# A photon that can afford to miss the gate

Some crystals store energy from radiation in traps. A flash of light frees the stored charge, which excites an emitter, and the emitter later gives out a photon of its own. Some of the flash also scatters into the detector, so counting has to wait until the flash is over.

Suppose that each light pulse lasts 10 µs and that counting begins 15 µs after it ends. The detector then counts until the next pulse, which starts 250 µs after the first. This counting window is called the gate, and the cycle repeats without end.

Follow one photon, from the pulse that excites its emitter to the moment it is counted or lost. Its waiting time is random: the chance that it has still not been emitted a time $t$ after excitation is $e^{-t/\tau}$, where $\tau$ is the emitter's lifetime. The curves are calculated from this law for five lifetimes, with excitation equally likely at any moment of the pulse and every photon that arrives in an open gate counted.

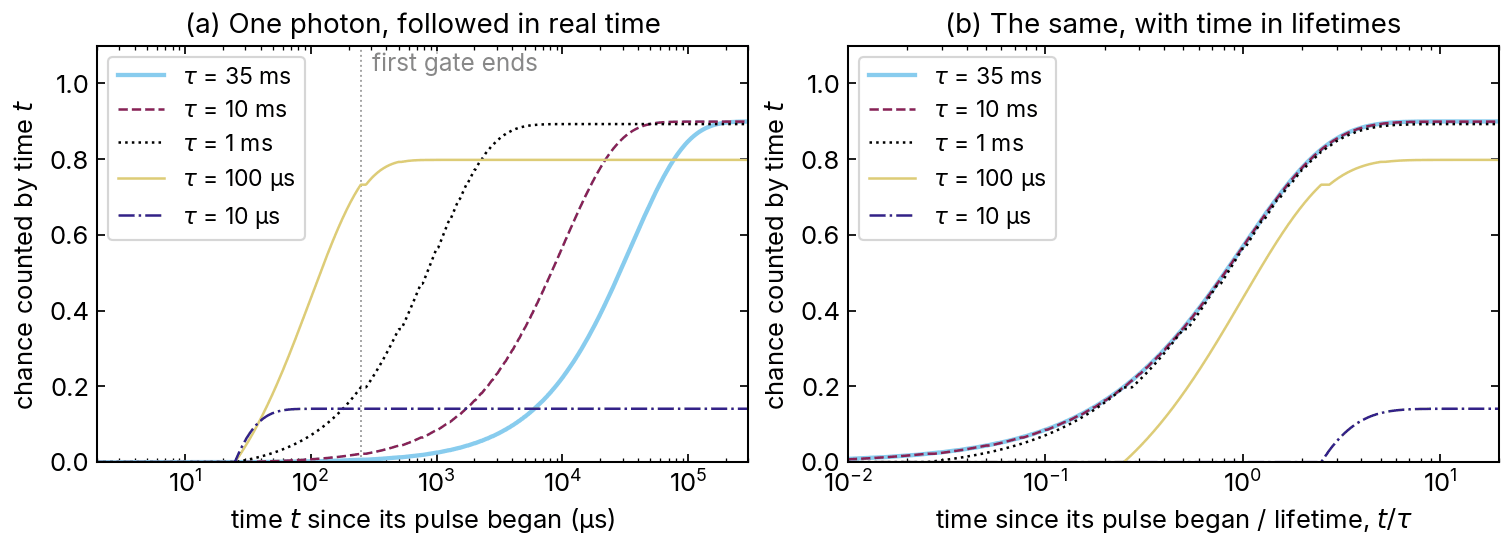

## The first closed gate

In panel (a), every curve lies at zero until 25 µs, when the gate first opens. A photon emitted before then is lost.

How much does this cost? On average the emitter is excited in the middle of the pulse, at 5 µs, so the photon must hold back for about 20 µs. For $\tau = 10$ µs, the chance of doing so is about $e^{-20/10} = 0.14$. Compare that with the level at which the dark blue curve settles. Almost everything that survives the wait is emitted soon afterwards, well before the gate closes.

For $\tau = 100$ µs, the same estimate gives $e^{-20/100} = 0.82$. The yellow curve ends slightly lower, and the reason is visible just to the right of the dotted line: a short, flat ledge. The next pulse has begun, the gate is shut for another 25 µs, and any photon emitted in that time is lost too. The climb from the ledge to the final plateau is the share caught by all the later gates together.

## Many gates, one photon

Now give the photon a lifetime of 35 ms and find the light blue curve at the dotted line. The first gate has caught almost nothing. Yet far to the right this curve reaches the top group, above the yellow one.

The photon has not been lost; it is still waiting to be emitted. Its lifetime spans $35\,000/250 = 140$ periods, and within any one of them the chance of emission hardly changes from start to finish. The photon is therefore about equally likely to appear at any point of the cycle. The gate is open for 225 µs out of every 250 µs, so the chance of being counted in the end is

$$\frac{225}{250} = 0.90 .$$

The lifetime has dropped out of the answer. It still decides *when* the photon is counted, and panel (b) removes that difference by measuring time in lifetimes. The curves for 35 ms, 10 ms and 1 ms, widely separated in panel (a), now run almost together.

You can predict a point on this shared curve. After one lifetime, a photon has been emitted with probability $1 - e^{-1} = 0.63$. Nine tenths of that is 0.57. Go up from $10^0$ on the horizontal axis and check.

The yellow and dark blue curves stay apart from the group because their photons still "remember" the pulse: they are most likely to appear soon after it, just when the gate is shut.

This difference matters when the delay is chosen. Let counting start 5 µs later, with the pulses unchanged. The 35 ms emitter loses only the extra closed time, $5/250 = 2\,\%$ of its photons. For the 10 µs emitter, the number counted is multiplied by $e^{-5/10} = 0.61$, so well over a third of the remaining signal disappears. A slow emitter gives the experimenter time to let the flash die away, at a price set by the clock of the pulses and hardly at all by its own.